## Collapse of signed walkers to the bosonic state and decay of signal to noise

An antisymmetric wave function takes both signs, so a random walk can represent it as the difference of two non-negative populations of walkers. We show that each population relaxes to the bosonic ground state, that their difference fades at a rate equal to the gap between the fermionic and bosonic ground-state energies, and that the time for which this difference can be resolved grows as the logarithm of the number of walkers.

### Premises and the two ground states

We use Hartree atomic units: lengths are in $a_0$, energies in $E_h$, and the imaginary time $\tau$ in $\hbar/E_h$. A cubic cell of side $L$ with periodic boundary conditions holds $N$ electrons. The numbers of up and down spins are fixed, and at least one of them is two or more. The vector $\mathbf R$ collects all $3N$ coordinates, and the Hamiltonian is

$$H=-\tfrac12\nabla^2+V(\mathbf R). \tag{1}$$

The potential $V$ is real, smooth, and unchanged by every permutation $P$ of the labels of electrons of like spin. A Coulomb interaction meets this premise once it is rounded off at short distance. On the finite cell the spectrum of $H$ is then discrete and its eigenfunctions are complete.

All functions are real, with $(f,g)=\int fg\,d\mathbf R$ and $\|f\|^2=(f,f)$. A function is *symmetric* if $f(P\mathbf R)=f(\mathbf R)$ for every $P$, and *antisymmetric* if $f(P\mathbf R)=(-1)^Pf(\mathbf R)$, where $(-1)^P$ is the parity of the permutation. Since $H$ commutes with every $P$, the propagator $e^{-\tau H}$ maps each of these two classes into itself. The sign $\simeq$ means that the ratio of the two sides tends to one as $\tau\to\infty$.

By the Feynman–Kac formula the kernel of the propagator is

$$K(\mathbf R,\mathbf R';\tau)=K_0(\mathbf R,\mathbf R';\tau)\left\langle \exp\left[-\int_0^\tau V(\mathbf R(t))\,dt\right]\right\rangle, \tag{2}$$

where $K_0$ is the kernel of free diffusion in the cell and the average runs over Brownian paths from $\mathbf R'$ to $\mathbf R$. Both factors are strictly positive for $\tau>0$. The Perron–Frobenius theorem for positive kernels then states that the lowest eigenvalue of $H$, taken over all functions without regard to symmetry, is nondegenerate and has a strictly positive eigenfunction. We call the eigenvalue $E_B$ and the normalized eigenfunction $\Phi_B$.

The permuted function $\Phi_B(P\mathbf R)$ is also a positive normalized eigenfunction with eigenvalue $E_B$, so nondegeneracy makes it equal to $\Phi_B(\mathbf R)$. Thus $\Phi_B$ is symmetric: it is the bosonic ground state.

Any antisymmetric $f$ is orthogonal to $\Phi_B$, because the substitution $\mathbf R\to P\mathbf R$ with an odd $P$ turns $(\Phi_B,f)$ into its own negative. Let $E_F$ be the lowest eigenvalue in the antisymmetric class, that is, the total ground-state energy of the $N$ fermions. Its eigenfunctions are orthogonal to the nondegenerate ground state, so

$$\Delta\equiv E_F-E_B>0. \tag{3}$$

We write $E_B'$ for the next distinct level above $E_B$ in the symmetric class, and $E_F'$ for the next distinct level above $E_F$ in the antisymmetric class.

### Evolution of the two populations

Let the starting function $\Psi_0$ be continuous and antisymmetric, with a nonzero projection on the level $E_F$. We denote this projection, normalized to one, by $\Phi_F$; the definition also covers a degenerate level. Split $\Psi_0$ into its positive and negative parts,

$$f_\pm(\mathbf R,0)=\tfrac12\left(|\Psi_0|\pm\Psi_0\right)\ge0,\qquad \Psi_0=f_+-f_-, \tag{4}$$

and propagate each part separately with $e^{-\tau H}$. By linearity,

$$f_\pm(\tau)=\tfrac12e^{-\tau H}|\Psi_0|\pm\tfrac12e^{-\tau H}\Psi_0. \tag{5}$$

The positivity of the kernel makes both $f_+$ and $f_-$ strictly positive everywhere for $\tau>0$. Each population therefore spreads into the region where the other started.

A permutation changes at most the sign of $\Psi_0$, so $|\Psi_0|$ is symmetric. The first term of (5) can thus be expanded in symmetric eigenfunctions and the second in antisymmetric ones. Each eigenfunction of energy $E_n$ acquires the factor $e^{-E_n\tau}$. Separating the lowest level of each class gives

$$f_\pm(\tau)=a\,e^{-E_B\tau}\Phi_B\pm b\,e^{-E_F\tau}\Phi_F+r_S(\tau)\pm r_A(\tau), \tag{6}$$

with

$$a=\tfrac12(\Phi_B,|\Psi_0|)>0,\qquad b=\tfrac12(\Phi_F,\Psi_0)>0. \tag{7}$$

The coefficient $a$ is the integral of a non-negative function that is not identically zero, so no choice of $\Psi_0$ removes the bosonic term. The symmetric remainder $r_S$ contains energies of at least $E_B'$, and the antisymmetric remainder $r_A$ contains energies of at least $E_F'$. By Parseval's identity the squared expansion coefficients of either $\Psi_0$ or $|\Psi_0|$ sum to $\|\Psi_0\|^2$, and hence

$$\|r_S\|\le\tfrac12\|\Psi_0\|e^{-E_B'\tau},\qquad \|r_A\|\le\tfrac12\|\Psi_0\|e^{-E_F'\tau}. \tag{8}$$

The two explicit terms of (6) are the leading terms of their respective classes. The premises do not order $E_B'$ and $E_F$, so $r_S$ need not be smaller than the fermionic term.

Multiply (6) by $e^{E_B\tau}$. Since $E_F$, $E_B'$ and $E_F'$ all exceed $E_B$, every term but the first decays, and

$$e^{E_B\tau}f_\pm(\tau)\to a\,\Phi_B \tag{9}$$

in norm. **Both populations collapse to the same bosonic state, with the same amplitude.** The symmetric terms cancel in the difference $f_+-f_-=e^{-\tau H}\Psi_0$, and the antisymmetric terms cancel in the sum $f_++f_-=e^{-\tau H}|\Psi_0|$. The relative size of the fermionic part is therefore

$$\frac{\|f_+-f_-\|}{\|f_++f_-\|}\simeq\frac ba\,e^{-\Delta\tau}. \tag{10}$$

Subtracting a reference energy from $H$ multiplies $f_+$ and $f_-$ by a common factor and leaves this ratio unchanged.

### Representation by signed walkers

Choose a guiding function $\Psi_G$ that is smooth, symmetric and strictly positive. Define the drift velocity $\mathbf v=\nabla\Psi_G/\Psi_G$ and the local energy $E_L=H\Psi_G/\Psi_G$. Let $f$ obey $\partial_\tau f=-Hf$, and put $g=\Psi_Gf$. The product rule gives

$$\tfrac12\nabla^2g-\nabla\cdot(\mathbf vg)=\tfrac12\Psi_G\nabla^2f-\tfrac12f\nabla^2\Psi_G,$$

and the definition of the local energy gives

$$-E_Lg=\tfrac12f\nabla^2\Psi_G-V\Psi_Gf.$$

The two right-hand sides add up to $-\Psi_GHf=\partial_\tau g$, so

$$\partial_\tau g=\tfrac12\nabla^2g-\nabla\cdot(\mathbf vg)-E_Lg. \tag{11}$$

The first two terms form the Fokker–Planck equation of the process $d\mathbf R=\mathbf v\,d\tau+d\mathbf W$, where each component of the Wiener increment $d\mathbf W$ has variance $d\tau$. By the Feynman–Kac formula, the last term is reproduced by giving each path the weight

$$w(\tau)=\exp\left[-\int_0^\tau E_L(\mathbf R(t))\,dt\right].$$

A *walker* is such a weighted path together with a sign. Its initial position is drawn from the probability density $\Psi_G|\Psi_0|/Z$, with $Z=(\Psi_G,|\Psi_0|)$, and it keeps the sign $s=\operatorname{sgn}\Psi_0(\mathbf R(0))$ for all time. We take $M$ statistically independent walkers moving in continuous time. They do not branch, walkers of opposite sign do not annihilate, and no boundary is imposed at any nodal surface.

At $\tau=0$ the weighted density of walkers of sign $\pm$ is $\Psi_Gf_\pm/Z$, by (4). Both this function and the weighted density obey (11), so they agree at all later times. For any bounded function $u$, with $\mathbb E$ denoting the expectation over the walk,

$$\mathbb E\left[\mathbf 1_{s=\pm}\,w\,u(\mathbf R(\tau))\right]=\frac1Z\int u\,\Psi_G\,f_\pm(\tau)\,d\mathbf R, \tag{12}$$

where $\mathbf 1_{s=\pm}$ is one for a walker of the stated sign and zero otherwise.

### The signal and a bound on its resolution

To extract the antisymmetric part, choose a bounded antisymmetric test function $\Psi_T$ with $(\Psi_T,\Phi_F)\ne0$, and assign to each walker the score

$$X=s\,w\,\frac{\Psi_T(\mathbf R(\tau))}{\Psi_G(\mathbf R(\tau))}.$$

Subtract the two cases of (12) with $u=\Psi_T/\Psi_G$, and add them with $u=|\Psi_T|/\Psi_G$. Inserting (6) then gives

$$\begin{aligned}\mathbb E[X]&=\frac{(\Psi_T,f_+-f_-)}{Z}\simeq\frac{2b}{Z}(\Psi_T,\Phi_F)\,e^{-E_F\tau},\\ \mathbb E[|X|]&=\frac{(|\Psi_T|,f_++f_-)}{Z}\simeq\frac{2a}{Z}(|\Psi_T|,\Phi_B)\,e^{-E_B\tau}.\end{aligned} \tag{13}$$

The first line is the *signal*. It carries the fermion energy, since it is a sum of exponentials whose slowest rate is $E_F$. The second line shows that the mean magnitude of a single score is governed by $E_B$.

The average of $M$ independent scores is an unbiased estimate of the signal, with variance $(\mathbb E[X^2]-\mathbb E[X]^2)/M$. We define the signal-to-noise ratio as the magnitude of its mean divided by its standard deviation:

$$\rho(\tau)=\sqrt M\,\frac{|\mathbb E[X]|}{\sqrt{\mathbb E[X^2]-\mathbb E[X]^2}}. \tag{14}$$

We also define the *average sign* $\sigma=\mathbb E[X]/\mathbb E[|X|]$. The factor $Z$ cancels between the two lines of (13), so $\sigma$ does not depend on the guiding function, and

$$\sigma(\tau)\simeq A\,e^{-\Delta\tau},\qquad A=\frac{b\,(\Psi_T,\Phi_F)}{a\,(|\Psi_T|,\Phi_B)}. \tag{15}$$

For $\tau>0$ both populations are strictly positive, so $|f_+-f_-|<f_++f_-$ and $|\sigma|<1$.

The variance of $|X|$ is non-negative, which means that $\mathbb E[X^2]\ge\mathbb E[|X|]^2$. Insert this in (14) and divide the numerator and denominator by $\mathbb E[|X|]$:

$$\rho(\tau)\le\sqrt M\,\frac{|\sigma|}{\sqrt{1-\sigma^2}}\simeq|A|\sqrt M\,e^{-\Delta\tau}. \tag{16}$$

Equality holds when $|X|$ takes the same value for all walkers. The bound contains no reference to $\Psi_G$. Under the stated premises, no guiding function makes the signal-to-noise ratio decay at an asymptotic rate smaller than $\Delta$.

### Guidance by the bosonic ground state

The rate $\Delta$ is attained by the choice $\Psi_G=\Phi_B$. The local energy is then the constant $E_B$, every walker has the weight $w=e^{-E_B\tau}$, and $Z=2a$. Because $(\Phi_B,\Psi_0)=0$, equations (4) and (7) give $(\Phi_B,f_\pm(0))=a$, so each sign occurs with probability $\tfrac12$.

Let $p_\pm$ be the normalized density of positions of the walkers of one sign. Equation (12) reads $\tfrac12e^{-E_B\tau}p_\pm=\Phi_Bf_\pm/(2a)$, and therefore

$$p_\pm=\frac{e^{E_B\tau}}{a}\,\Phi_Bf_\pm=\Phi_B^2\pm\frac ba\,e^{-\Delta\tau}\Phi_B\Phi_F+\frac{e^{E_B\tau}}{a}\,\Phi_B\,(r_S\pm r_A). \tag{17}$$

The Cauchy–Schwarz inequality and (9) give

$$\int|p_\pm-\Phi_B^2|\,d\mathbf R\le\left\|\frac{e^{E_B\tau}f_\pm}{a}-\Phi_B\right\|\to0.$$

Walkers of both signs thus end up distributed as $\Phi_B^2$.

The sign drops out of $X^2$. The ratio $\Psi_T/\Phi_B$ is bounded, because $\Phi_B$ is continuous and strictly positive on the finite cell, so the limit $p_\pm\to\Phi_B^2$ can be taken under the integral:

$$\mathbb E[X^2]=e^{-2E_B\tau}\int\frac{\Psi_T^2}{\Phi_B^2}\,\frac{p_++p_-}{2}\,d\mathbf R\simeq e^{-2E_B\tau}\|\Psi_T\|^2.$$

By (13), $\mathbb E[X]^2$ is proportional to $e^{-2E_F\tau}$ at large $\tau$, so its ratio to $\mathbb E[X^2]$ tends to zero. The noise of the average is then $\|\Psi_T\|e^{-E_B\tau}/\sqrt M$, while the signal is $(b/a)(\Psi_T,\Phi_F)e^{-E_F\tau}$. Their ratio is

$$\boxed{\rho(\tau)\simeq C\sqrt M\,e^{-(E_F-E_B)\tau}},\qquad C=\frac ba\,\frac{|(\Psi_T,\Phi_F)|}{\|\Psi_T\|}. \tag{18}$$

We say that the signal is lost at the largest time $\tau^*$ for which $\rho=1$. At fixed $\tau$ the ratio $\rho$ is proportional to $\sqrt M$, so $\tau^*$ grows without limit as $M\to\infty$, and (18) applies in that limit. Taking logarithms gives

$$\tau^*=\frac{\ln M+2\ln C}{2(E_F-E_B)}+o(1), \tag{19}$$

where $o(1)$ vanishes as $M\to\infty$. The starting function and the test function enter through the additive constant $2\ln C$. The coefficient of $\ln M$ is fixed by the two ground-state energies.

### A closed form at finite time

The passage to (18) discards the remainders of (6), whose bounds relative to the leading terms fall as $e^{-(E_B'-E_B)\tau}$ and $e^{-(E_F'-E_F)\tau}$. One choice of functions avoids this step. Keep $\Psi_G=\Phi_B$, start from the fermionic ground state, and test the sign of that state:

$$\Psi_0=\Phi_F,\qquad \Psi_T=\Phi_B\operatorname{sgn}\Phi_F.$$

We take the nodes of $\Phi_F$ to have zero volume. Then $b=\tfrac12$, $r_A=0$, $Z=2a=(\Phi_B,|\Phi_F|)$, and the score is

$$X=e^{-E_B\tau}\,s\,\operatorname{sgn}\Phi_F(\mathbf R(\tau)).$$

Its magnitude is $e^{-E_B\tau}$ for every walker. It is positive when the walker's sign agrees with the sign of $\Phi_F$ at its present position, and negative otherwise.

Since $f_+-f_-=e^{-E_F\tau}\Phi_F$ and $(\Psi_T,\Phi_F)=(\Phi_B,|\Phi_F|)=Z$, the first line of (13) gives $\mathbb E[X]=e^{-E_F\tau}$ at all times. Hence

$$\sigma(\tau)=e^{-\Delta\tau}. \tag{20}$$

The same factor measures the distinction between the two populations. From (17), $p_+-p_-=e^{-\Delta\tau}\Phi_B\Phi_F/a$, so that

$$\tfrac12\int|p_+-p_-|\,d\mathbf R=e^{-\Delta\tau}.$$

The symmetric remainder cancels in this difference, however slowly it decays.

The scaled score $e^{E_B\tau}X$ takes the values $\pm1$ with probabilities $(1\pm\sigma)/2$, so it has mean $\sigma$ and variance $1-\sigma^2$. Among $M$ walkers, those whose sign agrees with $\Phi_F$ outnumber the others by $M\sigma$ on average, and this excess has the standard deviation $\sqrt{M(1-\sigma^2)}$. The bound (16) is attained, and for every $\tau>0$

$$\boxed{\rho(\tau)=\sqrt{\frac{M}{e^{2\Delta\tau}-1}}},\qquad \boxed{\tau^*=\frac{\ln(1+M)}{2(E_F-E_B)}}. \tag{21}$$

The second formula follows from the first by setting $\rho=1$. At large $\tau$ the first reduces to (18) with $C=1$. The time $\tau^*$ exceeds $\ln M/(2\Delta)$ by $\ln(1+1/M)/(2\Delta)$, which is less than $1/(2M\Delta)$. The signal is therefore lost after a time logarithmic in $M$ even when the walkers start from the fermionic ground state itself.

### The number of walkers required

Solving (21) for $M$ gives the population that keeps a prescribed ratio $\rho$ up to time $\tau$:

$$M=\rho^2\left(e^{2\Delta\tau}-1\right). \tag{22}$$

The time needed for projection is set by a different gap, $\delta=E_F'-E_F$. An admixture of the level $E_F'$ in a starting function falls as $e^{-\delta\tau}$ relative to $\Phi_F$, so reducing it by a factor $\eta<1$ takes the time $\tau=\ln(1/\eta)/\delta$. For the walk described by (21) to last that long, the population must be

$$M=\rho^2\left(\eta^{-2\Delta/\delta}-1\right). \tag{23}$$

Conversely, the reduction reached at the time $\tau^*$ is

$$e^{-\delta\tau^*}=(1+M)^{-\delta/(2\Delta)}. \tag{24}$$

The dependence on the number of electrons can be derived for $V=0$ with equal numbers of up and down spins. The bosonic ground state is then constant, with $E_B=0$. The fermionic ground state is a product of two determinants of plane waves, one for each spin, and $\Delta=E_F$ is the sum of $k^2/2$ over the occupied orbitals.

Let $N\to\infty$ at fixed density $N/L^3=3/(4\pi r_s^3)$. The occupied wave vectors fill a sphere of radius $k_F$, with $2\cdot\tfrac43\pi k_F^3/(2\pi)^3=N/L^3$, and the sum becomes an integral:

$$\frac\Delta N\to\frac{\int_0^{k_F}\tfrac12k^2\,k^2\,dk}{\int_0^{k_F}k^2\,dk}=\frac3{10}k_F^2\equiv\varepsilon,\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s}. \tag{25}$$

The exponent in (22) thus grows as $2N\varepsilon\tau$. For this gas the population required at fixed $\tau$ and $\rho$ increases exponentially with $N$, and at fixed $M$ the time $\tau^*$ decreases as $1/N$.

### Illustration: a jellium cell at the density of sodium

Take $N$ = 54 electrons, half of each spin, in a jellium cell with the given density parameter $r_s$ = 3.93, which stands for sodium. As an assumed model, we replace the Coulomb interaction by its Hartree mean field at uniform density. The potentials of the electrons and of the positive background then cancel, and $V=0$. The numbers below belong to this model, which contains no exchange or correlation energy. Since $\Phi_B$ is constant, the guided walkers diffuse freely, and (21) applies with $E_B=0$.

The side of the cell is $L=(4\pi N/3)^{1/3}r_s$ = 23.9 $a_0$. The allowed wave vectors are $k_0\mathbf n$, where $\mathbf n$ has integer components and $k_0=2\pi/L$ = 0.262 $a_0^{-1}$.

The shells $n^2=0,1,2,3$ contain 1, 6, 12 and 8 vectors, so they hold the 27 electrons of each spin. The next shell has $n^2=4$, and the ground state is therefore nondegenerate. It can be chosen real because the occupied set contains $-\mathbf n$ with each $\mathbf n$. The sum of $n^2$ over the occupied orbitals of one spin is $6\cdot1+12\cdot2+8\cdot3$ = 54. Counting both spins,

$$\Delta=2\cdot\frac{k_0^2}{2}\sum_{\text{occupied}}n^2.$$

This gives $\Delta$ = 3.72 $E_h$, or 101 eV. The gap per electron is 0.0689 $E_h$, compared with the large-cell value $\varepsilon$ = 0.0715 $E_h$ from (25).

The lowest antisymmetric excitation moves one electron from $n^2=3$ to $n^2=4$. Its energy is $\delta=k_0^2/2$ = 0.0344 $E_h$, so that $\Delta/\delta$ = 108. Equations (20), (21) and (24) give the following values.

| Walkers $M$ | $\tau^*$ in $\hbar/E_h$ | Average sign $e^{-\Delta\tau^*}$ | Reduction $e^{-\delta\tau^*}$ |
|---|---|---|---|
| 1 × 10⁶ | 1.86 | 0.0010 | 0.938 |
| 1 × 10⁹ | 2.79 | 3.2 × 10⁻⁵ | 0.909 |
| 1 × 10¹² | 3.72 | 1.0 × 10⁻⁶ | 0.880 |

In the first row the signal is lost when the probability that a walker's sign agrees with $\Phi_F$ has fallen from one to 0.5005. Each electron has by then diffused a root-mean-square distance $\sqrt{3\tau^*}$ = 2.36 $a_0$, which is less than $r_s$. Squaring the population, from the first row to the last, multiplies $\tau^*$ by 2.0.

The lowest symmetric excitation raises one particle from $n^2=0$ to $n^2=1$, so $E_B'-E_B$ also equals $\delta$, and $E_B'$ lies below $E_F$. The last column therefore gives as well the factor by which the bound (8) on $r_S$ has fallen relative to the bosonic term. That factor remains above $4/5$ in all three rows, so the two populations become indistinguishable before the bound places either of them near $\Phi_B^2$. The tabulated times rest on (21), which does not require that relaxation.

The signal-to-noise ratio $\rho$ of (21) is plotted on a logarithmic scale against $\tau$ for the three populations of the table, with $\Delta$ = 3.72 $E_h$. After a short initial drop the curves become parallel straight lines, all decaying at the rate $\Delta$, and each crosses $\rho=1$ at its own $\tau^*$. Multiplying the number of walkers by 1000 delays the crossing by only 0.93 $\hbar/E_h$.

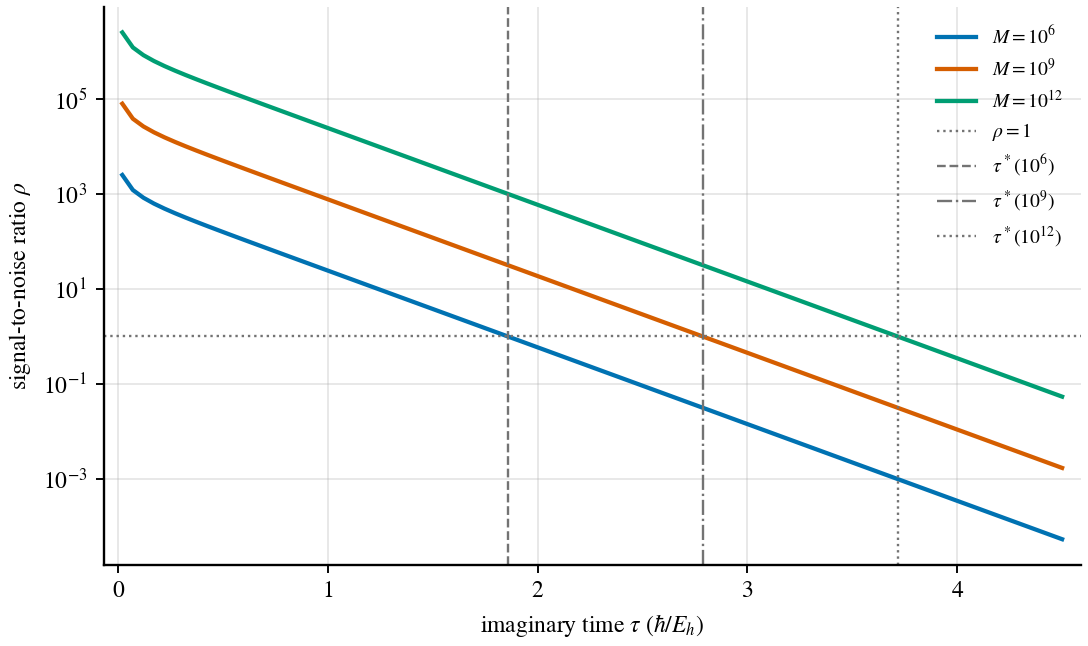

Within the time available in the first row, an admixture of the first excited fermionic level decreases by 6.2 percent. Reducing it by the factor $\eta=1/e$ takes $\tau=1/\delta$ = 29.0 $\hbar/E_h$. By (23), keeping $\rho=1$ up to that time in this model requires $M=e^{2\Delta/\delta}-1$ = 6.4 × 10⁹³ walkers.